# Continuum resonance Raman amplitude: limits and scaling

On a repulsive excited state the resonance Raman amplitude has a finite limit at zero damping. If the nuclear kinetic energy is dropped as well, its imaginary part is a mirror image of the product of the initial and final vibrational wavefunctions. This page derives both limits, their leading corrections and their crossovers, and evaluates them for a one-bond model of the A band of H₂O.

## 1. Premises and the two limits

- There is one nuclear coordinate $R$, with reduced mass $\mu$, and the Born–Oppenheimer separation holds. The real functions $\chi_i$ and $\chi_f$ are bound states of the ground surface.
- One excited surface $V(R)$ falls monotonically with $R$. Its Hamiltonian $H=T+V$ has one real continuum state per energy, with $\langle E'|E''\rangle=\delta(E'-E'')$.
- The transition dipole $M$ is constant (Condon approximation). The damping $\Gamma$ is a constant half width in energy units.
- We keep the resonant term of the Kramers–Heisenberg–Dirac formula, with $E=E_i+\hbar\omega_L$ for initial energy $E_i$ and laser frequency $\omega_L$. "Intensity" means $|\alpha_{fi}|^2$, without frequency and orientation factors.

The amplitude is then

$$\alpha_{fi}=M^2\langle f|(H-E-i\Gamma)^{-1}|i\rangle=M^2\int\frac{\langle f|E'\rangle\langle E'|i\rangle}{E'-E-i\Gamma}\,dE'. \tag{1}$$

**Zero damping.** Let the product of overlaps be smooth at $E$. The Sokhotski–Plemelj formula $1/(x-i0)=\mathrm P(1/x)+i\pi\delta(x)$, with $\mathrm P$ the principal value, gives for $\Gamma\to0$

$$\alpha_{fi}=M^2\left[\mathrm P\!\int\frac{\langle f|E'\rangle\langle E'|i\rangle}{E'-E}\,dE'+i\pi\langle f|E\rangle\langle E|i\rangle\right]. \tag{2}$$

This limit is finite and contains no $\Gamma$.

**Reflection limit.** Dropping $T$ makes the resolvent diagonal in $R$. The delta function then selects the turning point $R_E$, defined by $V(R_E)=E$:

$$\alpha_{fi}=M^2\int\frac{\chi_f(R)\chi_i(R)}{V(R)-E-i0}\,dR,\qquad \operatorname{Im}\alpha_{fi}=\pi M^2\,\frac{\chi_f(R_E)\chi_i(R_E)}{|V'(R_E)|}. \tag{3}$$

For a nodeless $\chi_i$, each node $R_j$ of $\chi_f$ gives a zero of $\operatorname{Im}\alpha_{fi}$ at $E=V(R_j)$. Because $V$ falls with $R$, the outermost node appears at the lowest energy.

## 2. Dimensional analysis

Let $x=R-R_0$ be the displacement from equilibrium, running over the whole real line. We take the ground surface $\mu\omega^2x^2/2$, the transition from $i=0$ to $f=n$, and the excited surface

$$V=V_0+\frac F\beta\left(e^{-\beta x}-1\right).$$

Here $F>0$ is the force at $x=0$ and $1/\beta$ is the range of the repulsion.

Apart from the prefactor $M^2$, the amplitude depends on seven quantities: $\hbar$, $\mu$, $\omega$, $F$, $\beta$, $\Gamma$ and $E-V_0$. They involve three base dimensions, so Buckingham's theorem leaves four dimensionless groups. We build them from the vibrational length and the energy that the force converts over that length:

$$\ell=\sqrt{\hbar/\mu\omega},\qquad W=F\ell .$$

| Group | Definition | Measures |
|---|---|---|
| $z$ | $(E-V_0)/W$ | detuning |
| $\gamma$ | $\Gamma/W$ | damping |
| $\varepsilon$ | $\hbar\omega/W=\sqrt{\hbar\mu\omega^3}/F$ | kinetic energy |
| $\kappa$ | $\beta\ell$ | curvature of the excited surface |

With $q=x/\ell$, $p=-i\partial_q$ and $\zeta=z+i\gamma$, Eq. (1) becomes

$$\alpha_{n0}=\frac{M^2}{W}\,a_n,\qquad a_n=\langle n|(\hat h-\zeta)^{-1}|0\rangle,\qquad \hat h=\frac{\varepsilon p^2}{2}+\frac{e^{-\kappa q}-1}{\kappa}. \tag{4}$$

From here on the bound states are normalised in $q$: $\chi_n=N_n\pi^{-1/4}H_n(q)e^{-q^2/2}$, with Hermite polynomials $H_n$ and $N_n=(2^nn!)^{-1/2}$. Equation (2) is the limit $\gamma\to0$, and Eq. (3) takes $\varepsilon\to0$ in addition.

On fixed surfaces $\omega\propto\mu^{-1/2}$. Hence $\ell$, $W$, $\varepsilon$ and $\kappa$ scale as $\mu^{-1/4}$, and $\gamma$ scales as $\mu^{1/4}$. Halving $\varepsilon$ takes twice the force or 16 times the mass.

Sections 3 to 7 set $\kappa=0$, so that $\hat h=\varepsilon p^2/2-q$.

## 3. The linear surface in the time domain

With time $\tau$ in units of $\hbar/W$, the resolvent is a half-sided Fourier transform:

$$a_n=i\int_0^\infty e^{i\zeta\tau}C_n(\tau)\,d\tau,\qquad C_n=\langle n|e^{-i\hat h\tau}|0\rangle. \tag{5}$$

In momentum space $q=i\partial_p$, and the bound states are $\phi_n(p)=(-i)^n\chi_n(p)$. Substitution shows that the packet

$$\psi(p,\tau)=\phi_0(p-\tau)\exp\left[-\frac{i\varepsilon\tau}{2}\left(p-\frac\tau2\right)^2-\frac{i\varepsilon\tau^3}{24}\right]$$

solves $i\partial_\tau\psi=\hat h\psi$ and starts as $\phi_0$.

To project it on $\phi_n$, put $k=p-\tau/2$ and $b=1+i\varepsilon\tau/2$. The integral contains $H_n(k+\tau/2)$ with the Gaussian weight $e^{-bk^2}$. Averaging the generating function $e^{2s(k+\tau/2)-s^2}$ over this weight gives $e^{s\tau+s^2(1/b-1)}$, and the coefficient of $s^n/n!$ yields

$$C_n=\frac{i^nN_n}{\sqrt b}\,e^{-\tau^2/4-i\varepsilon\tau^3/24}\sum_{m=0}^{\lfloor n/2\rfloor}\frac{n!\;\tau^{n-2m}}{m!\,(n-2m)!}\left(\frac1b-1\right)^m. \tag{6}$$

The factor $e^{-\tau^2/4}$ arises because the force carries the packet away from the bound states in momentum. It makes Eq. (5) converge without damping, and it makes $a_n$ analytic in $\zeta$ across the real axis.

## 4. The reflection limit and small detuning

At $\varepsilon=0$, Eq. (6) reduces to $C_n=N_n(i\tau)^ne^{-\tau^2/4}$. Each factor $i\tau$ in Eq. (5) is a derivative with respect to $\zeta$, so

$$a_n=N_n\,g^{(n)}(\zeta),\qquad g(\zeta)=i\sqrt\pi\,e^{-\zeta^2}\operatorname{erfc}(-i\zeta). \tag{7}$$

On the real axis $\operatorname{Im}g=\sqrt\pi\,e^{-z^2}$. Rodrigues' formula then gives $\operatorname{Im}a_n=\pi\chi_n(-z)\chi_0(-z)$, which is Eq. (3) with the turning point at $q=-z$.

**The intensity has no zeros.** Differentiating $g'=-2zg-2$ a further $n+1$ times gives

$$a_n''+2z\,a_n'+2(n+1)\,a_n=0.$$

The coefficients are real, so $\operatorname{Re}a_n$ and $\operatorname{Im}a_n$ each solve this equation. They are independent solutions, since the imaginary part has Gaussian tails and the real part has power-law tails (Section 7). Their Wronskian is therefore nonzero, and they share no zero. The $n$ mirrored nodes are zeros of $\operatorname{Im}a_n$, and $|a_n|^2$ stays positive at each of them.

**Overtone progression.** Define $J_n=\int_0^\infty\tau^ne^{-\tau^2/4}d\tau=2^n\left(\frac{n-1}{2}\right)!$, with half-integer factorials given by Euler's gamma function. At $\zeta=0$ we have $|a_n|=N_nJ_n$. The duplication formula and Stirling's series give

$$|a_n(0)|^2=\sqrt\pi\,\frac{\left(\frac{n-1}{2}\right)!}{\left(\frac n2\right)!}=\sqrt{\frac{2\pi}{n}}\left[1-\frac1{4n}+O(n^{-2})\right]. \tag{8}$$

The intensity ratios at the band centre thus contain no parameter of the model, and they fall as $n^{-1/2}$ at large $n$.

**Small detuning.** The weight $\tau^ne^{-\tau^2/4}$ has the mean and variance

$$\bar\tau_n=J_{n+1}/J_n,\qquad \sigma_n^2=2(n+1)-\bar\tau_n^2 .$$

For large $n$, $\bar\tau_n^2=2n+1+O(1/n)$ and $\sigma_n\to1$. Expanding $e^{iz\tau}$ at $\gamma=0$ gives

$$|a_n(z)|^2=|a_n(0)|^2\left[1-\sigma_n^2z^2+O(z^4)\right]. \tag{9}$$

Each intensity profile has a maximum at $z=0$ and varies on the scale $|z|\sim1/\sigma_n$, an energy of order $W$.

## 5. Damping

Damping enters through $\zeta=z+i\gamma$. By analyticity, for any $\varepsilon$,

$$a_n(z+i\gamma)=a_n(z)+i\gamma\,a_n'(z)+O(\gamma^2).$$

At $\varepsilon=0$ and $z=0$, expanding $e^{-\gamma\tau}$ in Eq. (5) gives

$$|a_n(i\gamma)|=|a_n(0)|\left[1-\gamma\bar\tau_n+O(\gamma^2)\right]. \tag{10}$$

Independence of $\Gamma$ therefore requires $\gamma\bar\tau_n\ll1$: the time $\bar\tau_n\hbar/W$ in which the amplitude is built must be short compared with $\hbar/\Gamma$. For small $\gamma$ the crossover $\gamma\bar\tau_n=1$ lies at the level

$$n_\gamma\simeq\frac1{2\gamma^2}.$$

The summed intensity keeps its dependence on damping. The resolvent $G=(\hat h-\zeta)^{-1}$ obeys $G^\dagger G=(G-G^\dagger)/2i\gamma$, and completeness of the final states gives

$$\sum_n|a_n|^2=\frac{\operatorname{Im}a_0}{\gamma}. \tag{11}$$

As $\gamma\to0$ each term has a finite limit, while the sum grows as $1/\gamma$ at every $z$ where $\operatorname{Im}a_0$ is nonzero at zero damping. This agrees with Eq. (8), whose sum over $n$ diverges.

## 6. Kinetic energy

### Small $\varepsilon$

To first order in $\varepsilon$, Eq. (6) is its $\varepsilon=0$ form multiplied by

$$1-i\varepsilon\left[\frac{n(n-1)}{2\tau}+\frac\tau4+\frac{\tau^3}{24}\right].$$

Converting powers of $i\tau$ into derivatives gives

$$a_n=N_n\left\{g^{(n)}+\varepsilon\left[\frac{n(n-1)}2\,g^{(n-1)}-\frac14\,g^{(n+1)}+\frac1{24}\,g^{(n+3)}\right]\right\}+O(\varepsilon^2), \tag{12}$$

where the first term in the square bracket is absent for $n=0$ and $n=1$.

At $\gamma=0$, $\operatorname{Im}a_0/\pi$ is the normalised distribution of $\hat h$ in the initial state, which is the absorption profile. The first two derivatives of $\ln C_0$ at $\tau=0$ give its mean and variance for any $\varepsilon$:

$$\langle z\rangle=\frac\varepsilon4,\qquad \operatorname{var}z=\frac12+\frac{\varepsilon^2}{8}. \tag{13}$$

The centroid lies $\hbar\omega/4$ above the reflection value $V_0$. The kinetic part of the variance equals the part due to the force at $\varepsilon=2$.

### Displacement of the nodes

The continuum state with eigenvalue $z$ is $(2\pi)^{-1/2}e^{-i(\varepsilon p^3/6-zp)}$ in momentum space. At $\gamma=0$, Eq. (2) gives $\operatorname{Im}a_n=\pi S_nS_0$, with the real overlaps

$$S_n(z)=\frac1{\sqrt{2\pi}}\int e^{i(\varepsilon p^3/6-zp)}\phi_n(p)\,dp=\chi_n(-z)-\frac\varepsilon6\,\chi_n'''(-z)+O(\varepsilon^2). \tag{14}$$

The oscillator equation reads $\chi_n''=-(2n+1-q^2)\chi_n$. At a node $q_j$ it implies $\chi_n'''=-(2n+1-q_j^2)\chi_n'$. The corresponding zero of $S_n$ therefore lies at

$$z_j=-q_j+\frac\varepsilon6\left(2n+1-q_j^2\right)+O(\varepsilon^2). \tag{15}$$

The local kinetic energy of level $n$ at the node is $\hbar\omega(2n+1-q_j^2)/2$. To first order, each mirrored node moves up in energy by one third of this amount.

Near $q=0$ the local wavenumber is $\sqrt{2n+1}$ and the node spacing is about $\pi/\sqrt{2n+1}$. The ratio of shift to spacing is then $\Phi_n/\pi$, where

$$\Phi_n=\frac\varepsilon6\,(2n+1)^{3/2}. \tag{16}$$

This is also the cubic phase in Eq. (14) at the largest classical momentum of level $n$. The reflection limit for level $n$ requires $\Phi_n\ll1$, and the crossover $\Phi_n=1$ lies at

$$n_\varepsilon=\tfrac12\left[(6/\varepsilon)^{2/3}-1\right].$$

### Large $\varepsilon$

Put $\lambda=(\varepsilon/2)^{1/3}$. For $n=0$, a shift of $p$ in the complex plane removes the quadratic term from the exponent in Eq. (14) and leaves the Airy integral. For higher $n$, each factor $p$ acts as $i\partial_z$:

$$S_0=\frac{\sqrt2\,\pi^{1/4}}{\lambda}\exp\left(\frac1{3\varepsilon^2}-\frac z\varepsilon\right)\operatorname{Ai}\left(\frac1{4\lambda^4}-\frac z\lambda\right),\qquad S_n=(-i)^nN_nH_n(i\partial_z)\,S_0. \tag{17}$$

These expressions hold for any $\varepsilon>0$. Each zero $s_k$ of $\operatorname{Ai}(-s)$ gives a zero of $S_0$ at

$$z=\frac1{2\varepsilon}+\lambda s_k. \tag{18}$$

These zeros are shared by every $\operatorname{Im}a_n$ and mirror no node of a bound state. They recede to infinity as $\varepsilon\to0$.

For $\lambda\gg1$ at fixed $u=z/\lambda$, expansion of Eq. (17) gives

$$\operatorname{Im}a_0=\frac{2\pi^{3/2}}{\lambda^2}\left[\left(1-\frac{u}{\lambda^2}\right)\operatorname{Ai}^2(-u)+O(\lambda^{-4})\right]. \tag{19}$$

The energy scale is now $\lambda W=(\hbar^2F^2/2\mu)^{1/3}$, which does not contain $\omega$. Each derivative in Eq. (17) brings a factor $1/\lambda$. To leading order, $\operatorname{Im}a_n$ therefore has the shape $\operatorname{Ai}^2(-u)$ for even $n$ and $\operatorname{Ai}(-u)\operatorname{Ai}'(-u)$ for odd $n$, so the profile maps the continuum function. The crossover $\lambda=1$ is the value $\varepsilon=2$ found from Eq. (13).

## 7. Large detuning or large damping

Repeated integration by parts in Eq. (5) gives the asymptotic series for $|\zeta|\to\infty$ with $\gamma\ge0$:

$$a_n\sim-\sum_{k\ge0}\frac{\langle n|\hat h^k|0\rangle}{\zeta^{k+1}}.$$

At $\varepsilon=0$, $\hat h=-q$ changes $n$ by one unit per step, so the series starts at $k=n$. Differentiating $g\sim-1/\zeta-1/(2\zeta^3)$ gives

$$a_n\simeq\frac{(-1)^{n+1}}{\zeta^{n+1}}\sqrt{\frac{n!}{2^n}}\left[1+\frac{(n+1)(n+2)}{4\zeta^2}\right]. \tag{20}$$

For $\varepsilon>0$ the operator $p^2$ changes $n$ by two units in one step. The oscillator matrix elements give

$$a_0\simeq-\frac1\zeta-\frac{\varepsilon}{4\zeta^2},\qquad a_1\simeq\frac1{\sqrt2\,\zeta^2}+\frac{\varepsilon}{2\sqrt2\,\zeta^3},\qquad a_2\simeq\frac{\varepsilon}{2\sqrt2\,\zeta^2}-\frac{1-3\varepsilon^2/4}{\sqrt2\,\zeta^3}. \tag{21}$$

For large damping at fixed $z$, $|a_0|$ thus falls as $1/\gamma$ and $|a_1|$ as $1/\gamma^2$.

For the first overtone the limits $\varepsilon\to0$ and $|\zeta|\to\infty$ give different power laws depending on their order. At small $\varepsilon$ the two terms of $a_2$ have equal size at $|\zeta|\simeq2/\varepsilon$. The reflection law $a_2\propto\zeta^{-3}$ holds in the window $1\ll|\zeta|\ll2/\varepsilon$, and $a_2\propto\zeta^{-2}$ holds beyond it.

## 8. Curvature

Now set $\varepsilon=\gamma=0$ and restore $\kappa$. The turning point is $q_E=-\ln(1+\kappa z)/\kappa$, and the slope there has magnitude $1+\kappa z$. With $P_n=\chi_n\chi_0$, Eq. (3) gives

$$\operatorname{Im}a_n=\frac{\pi P_n(q_E)}{1+\kappa z}\quad\text{for }z>-1/\kappa. \tag{22}$$

Below the dissociation threshold $z=-1/\kappa$ there is no turning point, and the imaginary part vanishes.

For small $\kappa$, $q_E\simeq-z+\kappa z^2/2$, so

$$\operatorname{Im}a_n=\pi P_n(-z)+\pi\kappa\left[\tfrac12z^2P_n'(-z)-zP_n(-z)\right]+O(\kappa^2).$$

The nodes lie at

$$z_j=\frac{e^{-\kappa q_j}-1}{\kappa}=-q_j+\frac{\kappa q_j^2}{2}+O(\kappa^2). \tag{23}$$

For $\kappa|q_j|\gg1$, nodes with $q_j>0$ crowd towards the threshold, at a distance $e^{-\kappa q_j}/\kappa$ from it. Nodes with $q_j<0$ move up in energy exponentially. The map is monotonic, so the number of nodes is preserved.

All nodes lie in the classical region $|q|<\sqrt{2n+1}$. We therefore place the crossover at $\kappa\sqrt{2n+1}=1$, that is, at

$$n_\kappa=\tfrac12\left(\kappa^{-2}-1\right).$$

## 9. Numbers for a one-bond model of the H₂O A band

The model has one active OH bond, with the rest of the molecule frozen. Level $n=1$ is its stretch fundamental, and the levels $n\ge2$ are its overtones. The reduced mass is that of the OH pair, from the given masses 1.008 amu and 15.999 amu.

We assume a vibrational wavenumber of 3700 cm⁻¹, a force $F$ of 6 eV/Å, a range parameter $\beta$ of 2 Å⁻¹, a damping $\Gamma$ of 5 meV and a transition dipole of 1 D. All results below belong to this model and rest on these assumed values.

| Quantity | Value |
|---|---|
| $\hbar\omega$ | 0.459 eV |
| $\ell$ | 0.0980 Å |
| $W$ | 0.588 eV |
| $\hbar/W$ | 1.12 fs |
| amplitude scale as a volume, $M^2/(4\pi\epsilon_0W)$, with $\epsilon_0$ the vacuum permittivity | 1.06 Å³ |
| $\gamma$ | 0.00850 |
| $\varepsilon$ | 0.780 |
| $\kappa$ | 0.196 |
| crossover level $n_\varepsilon$ | 1.4 |
| crossover level $n_\kappa$ | 13 |
| crossover level $n_\gamma$ | 6900 |

Since $n_\varepsilon<n_\kappa<n_\gamma$, kinetic energy sets the first crossover along the progression. It falls between the fundamental and the first overtone.

**Absorption profile.** At $\kappa=\gamma=0$, Eq. (13) moves the centroid up by 0.115 eV. It raises the root-mean-square width from 0.416 eV to 0.446 eV.

**Intensities.** The next table compares $|a_n|^2$ at $z=\gamma=\kappa=0$ in the reflection limit and with kinetic energy included.

| $n$ | $\Phi_n$ | Reflection, Eq. (8) | With kinetic energy, Eqs. (5) and (6) |
|---|---|---|---|
| 0 | 0.130 | 3.14 | 2.50 |
| 1 | 0.675 | 2 | 1.27 |
| 2 | 1.45 | 1.57 | 0.782 |
| 3 | 2.41 | 1.33 | 0.637 |
| 4 | 3.51 | 1.18 | 0.526 |

Kinetic energy lowers all five intensities at this detuning. The ratio to the reflection value is 0.80 for $n=0$ and 0.45 for $n=4$. For comparison, Eq. (10) gives a first-order loss of 2.6 percent in the $n=4$ amplitude from damping.

**Nodes.** The mirrored zeros of $\operatorname{Im}\alpha_{n0}$ at $\kappa=\gamma=0$ lie at the following values of $E-V_0$, in eV.

| $n$ | Node $q_j$ | Reflection | First order, Eq. (15) | Zero of $S_n$, Eq. (17) |
|---|---|---|---|---|
| 1 | $0$ | 0 | 0.23 | 0.19 |
| 2 | $1/\sqrt2$ | -0.42 | -0.07 | -0.14 |
| 2 | $-1/\sqrt2$ | 0.42 | 0.76 | 0.74 |

In each row the first-order value is closer to the zero of $S_n$ than the reflection value is. For $n=2$ the first-order kinetic shift is 344 meV, while the first-order curvature shift from Eq. (23) is 28.8 meV. The lowest of the shared zeros in Eq. (18) lies 1.38 eV above $V_0$.

Compared with the reflection limit on the linear surface, kinetic energy alone ($\varepsilon$ = 0.780) moves the nodes of the first overtone much further than curvature alone ($\kappa$ = 0.196), as the plot of $\operatorname{Im}a_2$ against $E-V_0$ at $\gamma=0$ shows. The reflection curve is the mirror image of $\pi\chi_2\chi_0$, with zeros at ±0.42 eV. Kinetic energy shifts these to -0.14 eV and 0.74 eV and adds the shared zero at 1.38 eV, which mirrors no node.

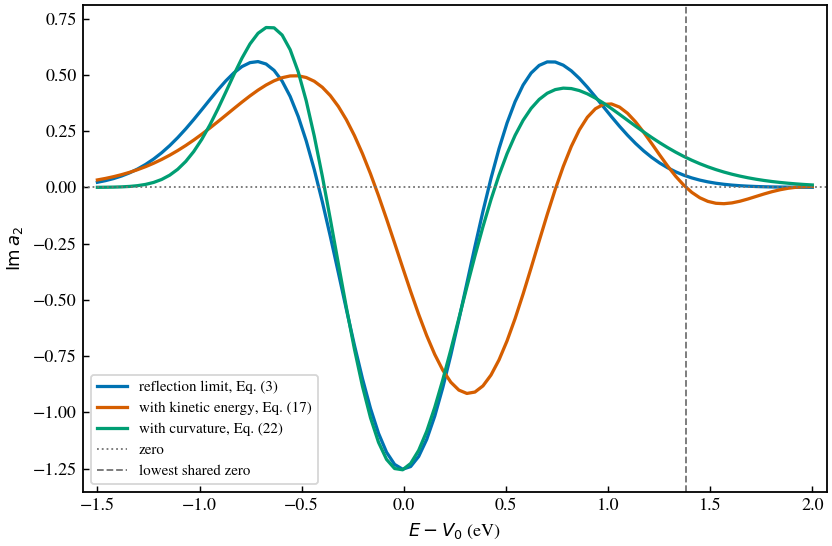

**Wings.** At $\kappa=0$ the two terms of $a_2$ in Eq. (21) have equal size at $|\zeta|=(2/\varepsilon)(1-3\varepsilon^2/4)$ = 1.4. The $\zeta^{-3}$ law needs $|\zeta|$ far below this value and far above 1, so the model has no extended range in which the first overtone follows Eq. (20).

**Changing the parameters.** Replacing H by D, of given mass 2.014 amu, lowers $\varepsilon$ to 0.666 and raises $n_\varepsilon$ to 1.7. The first overtone then still lies beyond the crossover. Since $\Phi_n\propto1/F$, moving the crossover of the OH model up to $n=4$ takes a force of 21.1 eV/Å.